In a balanced nested design with n sites per field, m fields per wafer, w wafers per lot and L lots, the site, field, wafer and lot mean squares of linewidth have the expected values

Es = Vs
Ef = Vs + n Vf
Ew = Vs + n Vf + n m Vw
El = Vs + n Vf + n m Vw + n m w Vl    (1)

Here Vs, Vf, Vw and Vl are the variances contributed by the four levels. The site mean square itself, and the differences of successive mean squares divided by n, n m and n m w, are unbiased estimates of these variances.

1. At "design": the data to be inverted

Fin width is read by scatterometry on L = 5 lots of w = 25 wafers, in m = 9 fields per wafer and at n = 5 sites per field, which makes N = n m w L = 5625 readings. The following values are made for the exercise and rounded as data are. The lot means are

8.112, 7.934, 8.187, 8.021 and 7.896 nm.

Three sums of squared deviations are also given:

Ss = 103.1 nm², for each reading minus its field mean
Sf = 56.2 nm², for each field mean minus its wafer mean
Sw = 57.4 nm², for each wafer mean minus its lot mean

By convention every sum runs over all N readings, so that the deviation of a field is counted n times and that of a wafer n m times. The fourth sum follows from the lot means. With d(i) the deviation of lot i from the grand mean of 8.030 nm,

Sl = n m w Σ d(i)² = 66.0 nm².

The unknowns are the four variances and their uncertainties.

2. At "nested": the model behind the word

The reading at site r of field k on wafer j of lot i is taken to be

y(ijkr) = μ + a(i) + b(ij) + c(ijk) + e(ijkr).    (2)

The mean μ is a constant. The random terms a, b, c and e have zero mean and variances Vl, Vw, Vf and Vs, and any two distinct terms are uncorrelated. Nested means that each term is drawn anew for each unit: the third field of one wafer and the third field of another have separate terms c. Balanced means that n, m and w are the same throughout. Each of n, m, w and L is at least 2, and Vs is positive.

The variances describe the population from which the lots are drawn, and angle brackets ⟨ ⟩ denote the average over repetitions of the whole experiment with new lots. Comments 3 to 6 assume no particular shape of distribution.

3. At "mean squares": where the divisors come from

Collect the readings in a column y. Let Af, Aw, Al and A0 be the N × N matrices that replace each reading by its field mean, its wafer mean, its lot mean and the grand mean. Each is symmetric and equal to its own square, and its trace is the number of groups over which it forms means. Every fine group lies within one coarse group, so the product of two of these matrices is the coarser one. With I the unit matrix, the differences

Qs = I − Af,  Qf = Af − Aw,  Qw = Aw − Al,  Ql = Al − A0

therefore satisfy Q² = Q, and the product of two different ones vanishes. They project onto mutually orthogonal subspaces. The entries of Qy are the deviations of comment 1, so each sum of squares is S = yᵀQy. The four matrices add up to I − A0, so the four sums add up to the sum of squares about the grand mean.

The dimension of each subspace is the trace of its Q and is called the number of degrees of freedom:

νs = L w m (n − 1),  νf = L w (m − 1),  νw = L (w − 1),  νl = L − 1.    (3)

The mean square of a level is defined as M = S/ν.

4. At "expected values": the proof of (1)

By (2), the covariance of two readings is the sum of the variances of the terms that they share. The matrix with 1 for every pair of readings in the same field, and 0 elsewhere, is n Af. The corresponding matrices for wafers and lots are n m Aw and n m w Al. This step uses balance, because one factor must serve for all groups of a level. The covariance matrix of y is thus

C = Vs I + n Vf Af + n m Vw Aw + n m w Vl Al.    (4)

By the product rule of comment 3, an averaging matrix times Q gives Q if it averages at the level of Q or at a finer level, and gives zero if it averages at a coarser level. For example, Af Qf = Af − Aw = Qf, whereas Aw Qf = Aw − Aw = 0. Multiplying (4) by each Q in turn gives

C Q = E Q,    (5)

with E the corresponding line of (1). The four quantities in (1) are therefore eigenvalues of the covariance matrix.

Each Q annihilates a constant column, so μ drops out and ⟨S⟩ = tr(CQ) = E ν. Hence ⟨M⟩ = E, which proves (1). A mean square contains the variance of its own level and of all finer levels, each multiplied by the number of readings that share one term of that level.

5. At "divided by": the inversion

The system (1) is triangular. Solving it from the top and putting M in place of E gives the estimates, marked by a circumflex:

V̂s = Ms
V̂f = (Mf − Ms)/n
V̂w = (Mw − Mf)/(n m)
V̂l = (Ml − Mw)/(n m w)    (6)

They are linear in the mean squares, so ⟨M⟩ = E makes each of them unbiased. The data give:

level | ν | M (nm²) | V̂ (nm²) | √V̂ (nm)
site | 4500 | 0.02291 | 0.0229 | 0.151
field | 1000 | 0.0562 | 0.00666 | 0.082
wafer | 120 | 0.478 | 0.00938 | 0.097
lot | 4 | 16.5 | 0.0142 | 0.119

The subtraction removes the scatter that finer levels leave in a mean. The sample variance of field means within a wafer, pooled over wafers, is Mf/n = 0.0112 nm². Its expected value is Vf + Vs/n, and here it exceeds V̂f by 69 %. In the same way the pooled sample variance of wafer means within a lot, Mw/(n m), has the expected value

R = Ew/(n m) = Vw + Vf/m + Vs/(n m),    (7)

for which the data give 0.0106 nm².

6. At "variances": the sum that makes the budget

A single reading from a random lot has the variance V = Vs + Vf + Vw + Vl. Adding the lines of (6) gives

V̂ = (1 − 1/n) Ms + (1 − 1/m) Mf/n + (1 − 1/w) Mw/(n m) + Ml/(n m w).    (8)

The result is V̂ = 0.0532 nm². With the uniformity budget defined as three standard deviations, the budget is 3√V̂ = 0.692 nm. The site, field, wafer and lot levels hold 43.1, 12.5, 17.6 and 26.8 % of the variance.

The ordinary sample variance of all readings, s² = (Ss + Sf + Sw + Sl)/(N − 1), estimates a different quantity. From ⟨S⟩ = E ν and (3),

(N − 1)⟨s²⟩ = (N − 1) Vs + (N − n) Vf + (N − n m) Vw + (N − n m w) Vl.

The lot variance enters ⟨s²⟩ with the weight 0.800 instead of 1, because the part of the lot terms that is common to the sample is absorbed in the grand mean. The data give s² = 0.0503 nm², which is below V̂.

7. At "estimates": how sampling errors carry through

From here on the terms in (2) are taken to be independent and Gaussian. Choose an orthonormal basis made of the normalized constant column and of bases of the four subspaces. By (5), and because the constant column is an eigenvector of (4), C is diagonal in this basis. The components of y are then independent, and the ν components in one subspace have zero mean and variance E. Their squares add up to S. Consequently ν M/E has the chi-square distribution with ν degrees of freedom, and the four mean squares are independent. A chi-square variable has variance 2ν, so Var M = 2E²/ν, and (6) gives

Var V̂s = 2Es²/νs
Var V̂f = 2(Ef²/νf + Es²/νs)/n²
Var V̂w = 2(Ew²/νw + Ef²/νf)/(n m)²
Var V̂l = 2(El²/νl + Ew²/νw)/(n m w)²    (9)

No line contains the variance of a coarser level. Scatter between lots therefore leaves the precision of the site, field and wafer estimates unchanged.

Define the standard uncertainty u as the square root of (9) with each E replaced by its M. Since ⟨M²⟩ = E²(1 + 2/ν), this substitution enlarges each term on average by the factor 1 + 2/ν. The values are:

level | u (nm²) | u/V̂ (%)
site | 4.8 × 10⁻⁴ | 2.1
field | 5.1 × 10⁻⁴ | 7.7
wafer | 0.0014 | 15
lot | 0.010 | 73

Subtraction magnifies relative errors. The field mean square has a relative standard deviation of √(2/νf) = 4.5 %. In V̂f this is multiplied by Mf/(Mf − Ms) = 1.69, and the error of Ms is added in quadrature.

8. At "successive": neighbouring estimates are correlated

Each of Ms, Mf and Mw enters one line of (6) with a plus sign and the next with a minus sign. Hence

Cov(V̂s, V̂f) = −(Var Ms)/n
Cov(V̂f, V̂w) = −(Var Mf)/(n² m)
Cov(V̂w, V̂l) = −(Var Mw)/(n² m² w)

Estimates that are not neighbours share no mean square and are independent. With M in place of E, the three correlation coefficients are −0.19, −0.040 and −0.0053.

The variance of the total must include these covariances. Equation (8) does so automatically, because it is written in independent mean squares: each contributes 2E²/ν times the square of its coefficient. This gives u = 0.010 nm² for V̂, and the lot mean square supplies 98 % of u².

9. At "unbiased": what the word leaves open

An unbiased estimate of a variance can be negative. To find the probability, put X = Ml/El and Y = Mw/Ew. For νl = 4 the density of X is 4x exp(−2x), and its distribution function is

H(x) = 1 − (1 + 2x) exp(−2x).    (10)

The chi-square law for Y gives ⟨exp(−tY)⟩ = (1 + 2t/νw)^(−νw/2) for t ≥ 0, and differentiation with respect to t gives ⟨Y exp(−tY)⟩ = (1 + 2t/νw)^(−νw/2 − 1). Since X and Y are independent, the probability that X/Y ≤ z is ⟨H(zY)⟩. Setting t = 2z yields

G(z) = 1 − (1 + 2z + 4z/νw)(1 + 4z/νw)^(−νw/2 − 1),    (11)

which is the F distribution with 4 and νw degrees of freedom.

The estimate V̂l is negative when Ml < Mw, that is, when X/Y < Ew/El. The probability of this is G(Ew/El). It equals 0.59 if Vl = 0, and 0.0016 if the variances have the values found in comment 5. Replacing negative estimates by zero raises some outcomes and lowers none, so it introduces an upward bias.

The observed ratio is F = Ml/Mw = 34.5. If Vl were zero, a ratio at least this large would have the probability 1 − G(F) = 4 × 10⁻¹⁹. The data therefore reject Vl = 0, although V̂l is less than two standard uncertainties above zero.

Unbiasedness does not pass to square roots either. The density of X gives ⟨√X⟩ = 3√π/(4√2) = 0.940, so √Ml falls short of √El on average.

10. At "lot": an interval from five lots

The distribution (10) is skewed, and an interval for Vl can be built on it directly. Choose a tail probability α = 0.025. The equations H = α and H = 1 − α have the roots x₁ = 0.121 and x₂ = 2.79. The equations G = α and G = 1 − α have the roots z₁ = 0.120 and z₂ = 2.89. Since X = Ml/El and X/Y = F Ew/El, each of the statements

Ml/x₂ ≤ El ≤ Ml/x₁,
z₁/F ≤ Ew/El ≤ z₂/F    (12)

is true with probability 1 − 2α = 0.95. The probability that one or both fail is at most the sum of the two failure probabilities, so both hold with probability at least 1 − 4α = 0.90.

By (1), Vl = El (1 − Ew/El)/(n m w). Inserting the lower limits of both factors, and then the upper limits, gives

(Ml − z₂ Mw)/(n m w x₂) ≤ Vl ≤ (Ml − z₁ Mw)/(n m w x₁),    (13)

where a negative lower limit is replaced by zero. For the data, Vl lies between 0.0048 and 0.12 nm², and √Vl between 0.069 and 0.35 nm, at a confidence of at least 90 %. The interval contains V̂s, V̂f and V̂w. At this confidence it leaves open whether the lot term is the largest or the smallest item of the budget.

11. At "w wafers per lot": what more wafers can achieve

With Ew = n m R and El = n m (R + w Vl), the last line of (9) becomes

Var V̂l = 2(Vl + R/w)²/(L − 1) + 2R²/[w² L (w − 1)].    (14)

This exceeds 2Vl²/(L − 1) for every w and tends to it as w grows. For L = 5 the relative standard deviation of V̂l thus stays above 70.7 %, however many wafers, fields and sites are measured. The present design, at 72.8 %, is less than a twentieth above that limit.

How far can more wafers per lot make up for a small number of lots? The plot shows the relative standard deviation of V̂l from (14) against w for L = 5, 10 and 25 lots, with Vl = 0.0142 nm² and R = 0.0106 nm² held at their fitted values. Each curve flattens toward its own limit √(2/(L − 1)), so beyond the present w = 25 only more lots bring a substantial gain.

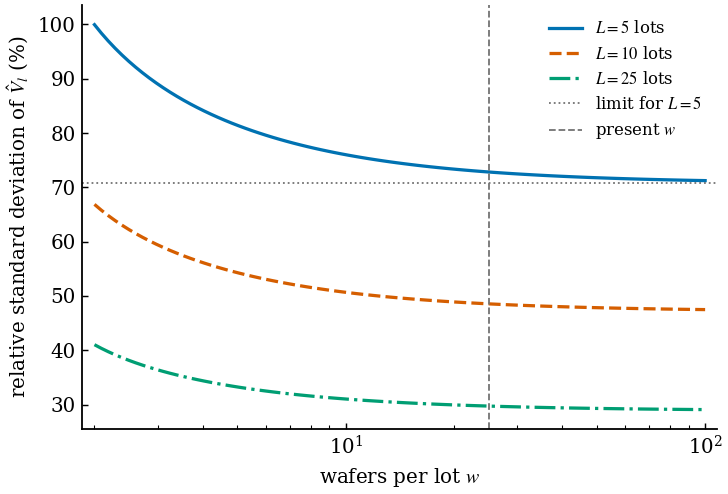

With the fitted variances, the same number of wafers arranged as 25 lots of 5 would give 33 %. A relative standard deviation of 20 % requires more than 51 lots.

12. At "mean squares", again: the rounding of the data

Each given sum is uncertain through rounding by at most Δ = 0.05 nm², and each lot mean by at most δ = 5 × 10⁻⁴ nm. Let η(i) be the corrections that restore the unrounded lot means, and η₀ their average. Because Σ d(i) = 0, the sum Σ d(i)² changes by 2Σ d(i) η(i) + Σ (η(i) − η₀)². The magnitude of this change is at most 2δ Σ |d(i)| + L δ². By (6), the rounding errors of the estimates are bounded as follows:

site: Δ/νs = 1.1 × 10⁻⁵ nm²
field: Δ (1/νf + 1/νs)/n = 1.2 × 10⁻⁵ nm²
wafer: Δ (1/νw + 1/νf)/(n m) = 1.0 × 10⁻⁵ nm²
lot: (2δ Σ |d(i)| + L δ²)/(L − 1) + Δ/(νw n m w) = 1.2 × 10⁻⁴ nm²

Each bound is less than a thirtieth of the corresponding u in comment 7.

13. At "linewidth": the instrument is part of the reading

Instrument noise that is independent from reading to reading has the form of e in (2). Its variance adds to all four lines of (1) and cancels in the differences, so it biases V̂s and leaves the other three estimates unbiased. Let a separate run of repeated readings at one site, also made for the exercise, give the sample variance Vr = 0.0026 nm² with νr = 50 degrees of freedom. For Gaussian noise of the same variance at all sites, the site variance of the fins themselves is estimated as Ms − Vr = 0.0203 nm², with the standard uncertainty √(2Ms²/νs + 2Vr²/νr) = 7.1 × 10⁻⁴ nm². An instrument offset drawn anew for each wafer has the form of b and is counted in Vw.

A constant offset is annihilated by every Q. A scale factor g between width and reading multiplies all mean squares and all estimates by g², and leaves the shares of the budget and the ratio F unchanged. An assumed scale error of g − 1 = 2 % raises every estimate by 4.04 %, which is more than the relative sampling uncertainty of V̂s and less than that of the other three.

14. At "nested", again: patterns that repeat

A pattern p(r) that is the same in every field violates the premise that site terms are drawn anew. Add such a pattern to (2), with Σ p(r) = 0 over the n sites. No field mean changes, so Mf, Mw and Ml stay as they were. The expected value of Ss grows by L w m Σ p(r)², and that of Ms by

P = Σ p(r)²/(n − 1).

By (6), V̂s is then biased by +P and V̂f by −P/n. For a linear ramp with step h between neighbouring sites, P = h² n (n + 1)/12. With an assumed step h = 0.03 nm, the model gives a shift of 0.00225 nm² in V̂s, or 4.7 standard uncertainties, and a shift of −4.5 × 10⁻⁴ nm² in V̂f.

The same argument applies to a pattern q(k) over the m fields that is repeated on every wafer and sums to zero. It raises ⟨Mf⟩ by n P′, where P′ = Σ q(k)²/(m − 1). This biases V̂f by +P′ and V̂w by −P′/m. In both cases the repeated pattern inflates its own level and depresses the next coarser one.

15. At "lot", again: what the estimates imply for a dose correction

Return to (2), with g = 1 and no instrument offsets. Suppose that μ is the known target width, and that a change of dose shifts all widths on a wafer by a chosen amount without altering the random terms. One wafer of a new lot is exposed first and measured at its n m sites. Its mean deviates from μ by D = a + ε, where ε is independent of a and has the variance R of (7).

The remaining wafers of that lot are shifted by −K D, with K the gain of the correction. Their common term becomes (1 − K) a − K ε, with the variance

(1 − K)² Vl + K² R.    (15)

Setting the derivative with respect to K to zero gives the minimum K R at K = ρ/(1 + ρ), where ρ = Vl/R. The full correction K = 1 leaves the variance R, so it is an improvement if ρ > 1 and a deterioration if ρ < 1.

By (1) and (7), ρ = (El/Ew − 1)/w. With F in place of El/Ew the data give ρ = 1.34 and K = 0.57. For the fitted variances this correction lowers the lot term from 0.0142 to 0.00608 nm², and the budget of the corrected wafers from 0.692 to 0.637 nm.

The second statement of (12) carries the sampling error through to the gain:

(F/z₂ − 1)/w ≤ ρ ≤ (F/z₁ − 1)/w.

At a confidence of 95 %, ρ lies between 0.44 and 11, and the best gain between 0.30 and 0.92. The interval for ρ contains 1, so these lots leave open whether a full correction would help. Expression (15) is below Vl whenever 0 < K < 2ρ/(1 + ρ), and this limit increases with ρ. Every positive gain below 0.61 therefore lowers the lot term for all values of ρ in the interval.